# The Caglioti–Paoletti–Ricci resolution function of a powder diffractometer

## Premises for all problems

A neutron beam passes in turn through collimator 1, a mosaic monochromator, collimator 2, a powder sample and collimator 3, which moves with the detector.

1. Scattering is elastic and all rays lie in one plane. Directions are counted counterclockwise from the axis of collimator 1. Deviations from the central ray are kept to first order.
2. A ray at the angle $\varphi_i$ to the axis of collimator $i$ is transmitted with probability $g(\varphi_i;\alpha_i)$, wherever it enters. Here
$$g(x;w)=\exp(-\kappa x^2/w^2),\qquad \kappa=4\ln 2 .$$
Since $g(w/2;w)=1/2$, the width $w$ is the full width at half maximum (FWHM).
3. Each block of the monochromator reflects at its Bragg condition, and one order of reflection is counted. A ray that needs a block tilted by $\eta$ is reflected with probability $R_0\,g(\eta;\beta)$, where $\beta$ is the mosaic width. The peak reflectivity $R_0$ is taken to be a constant, independent of $\beta$.
4. The source is uniform in direction and wavelength over the accepted range.
5. The powder is randomly oriented and adds no width of its own. Its scattering strength is constant across one line.
6. The central ray obeys $\lambda=2d_M\sin\theta_M=2d\sin\theta$, with plane spacings $d_M$ in the monochromator and $d$ in the sample. Both Bragg angles lie between $0$ and $\pi/2$. The monochromator turns the beam counterclockwise by the take-off angle $2\theta_M$. Unless stated otherwise, the sample turns it clockwise by $2\theta$.

## Problem 1. The monochromator

A ray arrives with deviation $\varphi_1$ and leaves with deviation $\varphi_2$. Find the tilt of the reflecting block and the wavelength shift $\delta\lambda$ of the ray.

**Solution.** The planes of the block run in the direction $\theta_M+\eta$. Mirror reflection sends the direction $\varphi_1$ into $2(\theta_M+\eta)-\varphi_1$, which must equal $2\theta_M+\varphi_2$. The glancing angle is $\theta_M+\varepsilon$ with $\varepsilon=\eta-\varphi_1$. Hence

$$\eta=\frac{\varphi_1+\varphi_2}{2},\qquad \varepsilon=\frac{\varphi_2-\varphi_1}{2}. \tag{1}$$

Differentiating Bragg's law at fixed $d_M$ gives

$$\frac{\delta\lambda}{\lambda}=\varepsilon\cot\theta_M . \tag{2}$$

The map from $(\varphi_1,\delta\lambda)$ to $(\varphi_1,\varphi_2)$ is linear, so its Jacobian is constant. The source is therefore uniform in $\varphi_1$ and $\varphi_2$ as well.

## Problem 2. The sample and the detector

The detector is set to the scattering angle $2\theta+\rho$. Express the offset $\rho$ through the three deviations of a ray that reaches it.

**Solution.** At fixed $d$, the shift (2) changes the Bragg angle of the sample by

$$\delta\theta=\frac{\delta\lambda}{\lambda}\tan\theta=r\varepsilon,\qquad r=\frac{\tan\theta}{\tan\theta_M}.$$

The scattered ray has the direction $2\theta_M+\varphi_2-2\theta-2r\varepsilon$, and the axis of collimator 3 has the direction $2\theta_M-2\theta-\rho$. Their difference is $\varphi_3=\varphi_2-2r\varepsilon+\rho$. With (1),

$$\rho=-r\varphi_1+(r-1)\varphi_2+\varphi_3 . \tag{3}$$

## Problem 3. The width of a linear combination

A vector $\mathbf x$ of $n$ real variables carries the weight $\exp(-\kappa\,\mathbf x^{T}M\mathbf x)$, with $M$ symmetric and positive definite. Find the total weight $Z$ and the distribution of $y=\mathbf v^{T}\mathbf x$ for a fixed nonzero vector $\mathbf v$.

**Solution.** Rotate to the principal axes of $M$. Let $m_j$ be the eigenvalues, and let $z_j$ and $u_j$ be the components of $\mathbf x$ and $\mathbf v$ along these axes. The integral of the weight times $e^{iky}$ splits into factors

$$\int_{-\infty}^{\infty}e^{-\kappa m_jz_j^2+iku_jz_j}\,dz_j=\sqrt{\frac{\pi}{\kappa m_j}}\,\exp\!\left(-\frac{k^2u_j^2}{4\kappa m_j}\right).$$

Their product is $Z\exp(-k^2\,\mathbf v^{T}M^{-1}\mathbf v/4\kappa)$. By the same integral, the normalised Fourier transform of $g(y;w)$ is $\exp(-k^2w^2/4\kappa)$. Thus $y$ has a Gaussian distribution centred on zero, and

$$w^2=\mathbf v^{T}M^{-1}\mathbf v,\qquad Z=\frac{(\pi/\kappa)^{n/2}}{\sqrt{\det M}} . \tag{4}$$

## Problem 4. The beam at the sample

Find the matrix $M$ for $(\varphi_1,\varphi_2)$, its inverse, and the FWHM $\Delta\lambda$ of the wavelength band.

**Solution.** By (1), the weight of a ray behind collimator 2 is

$$P(\varphi_1,\varphi_2)=g(\varphi_1;\alpha_1)\,g\!\left(\tfrac{\varphi_1+\varphi_2}{2};\beta\right)g(\varphi_2;\alpha_2).$$

Collecting the exponents gives

$$M=\begin{pmatrix}\dfrac1{\alpha_1^2}+\dfrac1{4\beta^2}&\dfrac1{4\beta^2}\\[2ex]\dfrac1{4\beta^2}&\dfrac1{\alpha_2^2}+\dfrac1{4\beta^2}\end{pmatrix}.$$

Define

$$D=\alpha_1^2+\alpha_2^2+4\beta^2,\qquad S=\alpha_1^2\alpha_2^2+\alpha_1^2\beta^2+\alpha_2^2\beta^2 .$$

Then $\det M=D/(4\alpha_1^2\alpha_2^2\beta^2)$, and

$$C=M^{-1}=\frac1D\begin{pmatrix}\alpha_2^2\alpha_1^2+4\alpha_1^2\beta^2&-\alpha_1^2\alpha_2^2\\[1ex]-\alpha_1^2\alpha_2^2&\alpha_1^2\alpha_2^2+4\alpha_2^2\beta^2\end{pmatrix}. \tag{5}$$

The variable $\varepsilon$ corresponds to $\mathbf v=(-\tfrac12,\tfrac12)^T$. By (4), its squared FWHM is $(C_{11}+C_{22}-2C_{12})/4=S/D$. With the widths in radians, (2) gives

$$\frac{\Delta\lambda}{\lambda}=\cot\theta_M\sqrt{\frac SD}. \tag{6}$$

## Problem 5. The resolution function

Find the FWHM $H$ of a powder line on the $2\theta$ scale, and the area of the line.

**Solution.** Solve (3) for $\varphi_3$. Apart from a factor independent of $\rho$ and of the four widths, the count rate is

$$I(\rho)=\iint P(\varphi_1,\varphi_2)\,g\big(\rho+r\varphi_1-(r-1)\varphi_2;\alpha_3\big)\,d\varphi_1\,d\varphi_2 .$$

This is the distribution of the combination (3) under the weight $P\,g(\varphi_3;\alpha_3)$. The matrix of that weight is block diagonal, with blocks $M$ and $1/\alpha_3^2$. By Problem 3 the line is Gaussian, and $\mathbf v=(-r,\,r-1,\,1)^T$ gives

$$H^2=r^2C_{11}-2r(r-1)C_{12}+(r-1)^2C_{22}+\alpha_3^2 .$$

Ordered by powers of $r$, this reads

$$H^2=(C_{11}+C_{22}-2C_{12})\,r^2-2(C_{22}-C_{12})\,r+C_{22}+\alpha_3^2 .$$

Inserting (5) and the definition of $r$ yields the Caglioti–Paoletti–Ricci function

$$\boxed{H^2=U\tan^2\theta+V\tan\theta+W} \tag{7}$$

with

$$U=\frac{4S}{D\tan^2\theta_M},\qquad V=-\frac{4\alpha_2^2(\alpha_1^2+2\beta^2)}{D\tan\theta_M},\qquad W=\alpha_3^2+\frac{\alpha_2^2(\alpha_1^2+4\beta^2)}{D}. \tag{8}$$

Each coefficient is homogeneous of degree two in the widths, so widths inserted in degrees give $H$ in degrees. Comparison with (6) shows that $U=4(\Delta\lambda/\lambda)^2$ when radians are used.

The area is the total weight in (4) for $n=3$:

$$\int I\,d\rho=\left(\frac\pi\kappa\right)^{3/2}\frac{2\alpha_1\alpha_2\alpha_3\beta}{\sqrt D}.$$

Halving all four widths therefore halves $H$ and divides the area by 8.

## Problem 6. The narrowest line

(a) Find the position and value of the minimum of $H$. (b) Repeat for a sample that turns the beam in the same sense as the monochromator. (c) For the original arrangement, find the best relative resolution in plane spacing.

**Solution.** (a) Since $U>0$ and $V<0$, completing the square in (7) gives a minimum at a positive angle $\theta_0$:

$$H^2=H_0^2+\frac{4S}{D}(r-r_0)^2,\qquad \tan\theta_0=-\frac{V}{2U}=r_0\tan\theta_M,\qquad r_0=\frac{\alpha_2^2(\alpha_1^2+2\beta^2)}{2S}. \tag{9}$$

The denominator of $r_0$ exceeds its numerator by $\alpha_1^2(\alpha_2^2+2\beta^2)$. Hence $r_0<1$, and the narrowest line lies at a scattering angle below the take-off angle.

The minimum value is $H_0^2=W-V^2/4U$. The identity

$$(\alpha_1^2+4\beta^2)S-\alpha_2^2(\alpha_1^2+2\beta^2)^2=\alpha_1^2\beta^2D$$

reduces it to

$$H_0^2=\alpha_3^2+\frac{\alpha_1^2\alpha_2^2\beta^2}{S}=\alpha_3^2+\left(\frac1{\alpha_1^2}+\frac1{\alpha_2^2}+\frac1{\beta^2}\right)^{-1}. \tag{10}$$

The take-off angle thus moves the minimum without changing its value.

(b) The ray now has the direction $2\theta_M+\varphi_2+2\theta+2r\varepsilon$, and the axis of collimator 3 has the direction $2\theta_M+2\theta+\rho$. Therefore $-\rho=r\varphi_1-(r+1)\varphi_2+\varphi_3$, which is the right side of (3) with $r$ replaced by $-r$. The sign of $V$ is reversed, while $U$ and $W$ are unchanged. All three coefficients are then positive, so the width rises monotonically with $\theta$.

(c) Define $\Delta d/d$ as the relative change of spacing that shifts a line by one FWHM. Bragg's law gives $|\delta(2\theta)|=2\tan\theta\,|\delta d|/d$. With $H$ in radians,

$$\frac{\Delta d}{d}=\frac{H}{2\tan\theta}=\frac12\sqrt{U+V\cot\theta+W\cot^2\theta}. \tag{11}$$

The radicand is least at $\tan\theta_1=-2W/V$, where it equals $U-V^2/4W=UH_0^2/W$. Thus

$$\left(\frac{\Delta d}{d}\right)_{\min}=\frac{\Delta\lambda}{\lambda}\,\frac{H_0}{\sqrt W}. \tag{12}$$

Since $H_0^2>0$ implies $4UW>V^2$, the angle $\theta_1$ exceeds $\theta_0$.

## Problem 7. Pyrolytic graphite at low take-off

A pyrolytic graphite monochromator selects $\lambda$ = 2.41 Å with its 002 reflection. The lattice constant of graphite is $c$ = 6.7076 Å (297 K; compiled value, Lebedeva 2016). The model instrument has the assumed widths $\alpha_1$ = 0.3°, $\alpha_2$ = 0.6°, $\alpha_3$ = 0.2° and $\beta$ = 0.4°. The sample is a model cubic semiconductor powder with an assumed lattice constant $a$ = 5.4 Å.

(a) Find the take-off angle, the coefficients $U$, $V$, $W$, the wavelength band and the two optima. (b) Find the widths of the lines 111, 220, 311 and 400. (c) Compare with the graphite 004 reflection at the same wavelength and the same four widths.

**Solution.** (a) The spacing is $d_M=c/2$ = 3.3538 Å. Bragg's law gives the take-off angle $2\theta_M$ = 42.11°, with $\tan\theta_M$ = 0.385. The remaining results rest on the assumed parameters and belong to the model.

With $D$ = 1.09 deg² and $S$ = 0.1044 deg⁴, equation (8) gives

- $U$ = 2.58 deg²,
- $V$ = −1.41 deg²,
- $W$ = 0.281 deg².

By (6), the band is $\Delta\lambda/\lambda$ = 1.40 %. By (9) and (10), $r_0$ = 0.707, and the narrowest line lies at $2\theta_0$ = 30.4° with $H_0$ = 0.299°. By (12), the best spacing resolution is 0.792 %, reached at $2\theta_1$ = 43.6°.

(b) The Bragg angles follow from $\sin\theta=\lambda\sqrt{h^2+k^2+l^2}/2a$. Equations (7) and (11) give the table, whose last column belongs to part (c).

| $hkl$ | $2\theta$ (deg) | $r$ with 002 | $H$ with 002 (deg) | $\Delta d/d$ with 002 (%) | $H$ with 004 (deg) |
|---|---|---|---|---|---|
| 111 | 45.5 | 1.09 | 0.381 | 0.794 | 0.353 |
| 220 | 78.3 | 2.11 | 0.921 | 0.987 | 0.304 |
| 311 | 95.5 | 2.86 | 1.37 | 1.08 | 0.373 |
| 400 | 126.4 | 5.14 | 2.76 | 1.22 | 0.806 |

All four lines have $r>r_0$, so they lie on the rising branch of (9). The 400 line is 7.2 times as wide as the 111 line.

(c) For 004 the spacing is $c/4$ and the take-off angle is $2\theta_M'$ = 91.9°. The coefficients become $U'$ = 0.359 deg² and $V'$ = −0.524 deg², while $W$, $r_0$ and $H_0$ are unchanged. The minimum moves to a scattering angle of 72.3°.

With $r'=\tan\theta/\tan\theta_M'$, equation (9) gives

$$H^2-H'^2=\frac{4S}{D}(r-r')(r+r'-2r_0).$$

Because $r>r'$, the low take-off angle gives the narrower line when $r+r'<2r_0$. This holds below the angle $\theta_\times$ defined by

$$\tan\theta_\times=\frac{2r_0}{\cot\theta_M+\cot\theta_M'},$$

which is $2\theta_\times$ = 43.3°. All four lines of the model powder lie above this angle and are wider with 002 than with 004, the 400 line by a factor of 3.4.

Compared with 004, the 002 reflection gives slightly narrower lines below $2\theta_\times$ and increasingly wider ones above it, as the plot of $H$ from (7) shows for $\lambda$ = 2.41 Å and the same four widths. Both curves reach the same minimum $H_0$ = 0.299°, at $2\theta$ = 30.4° with 002 and at 72.3° with 004. The points on each curve mark, from left to right, the lines 111, 220, 311 and 400 of the model powder.

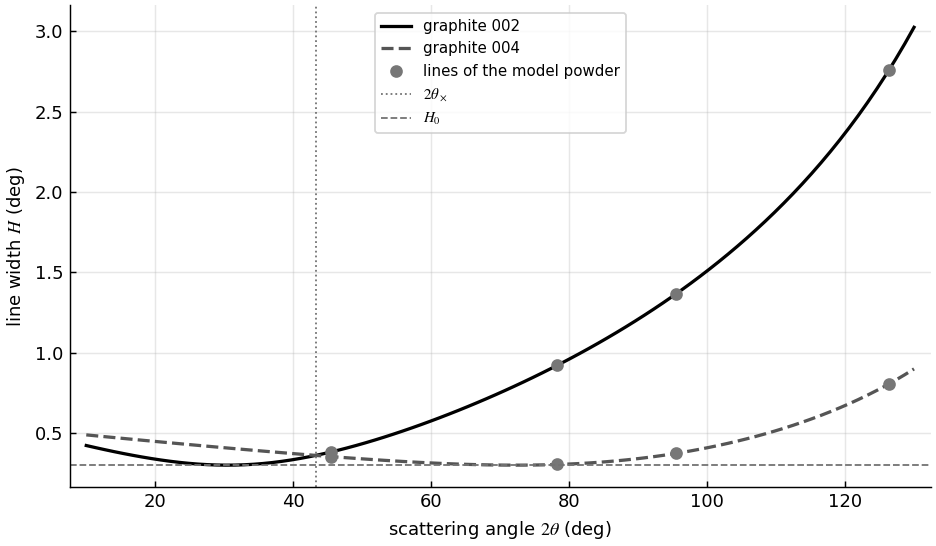

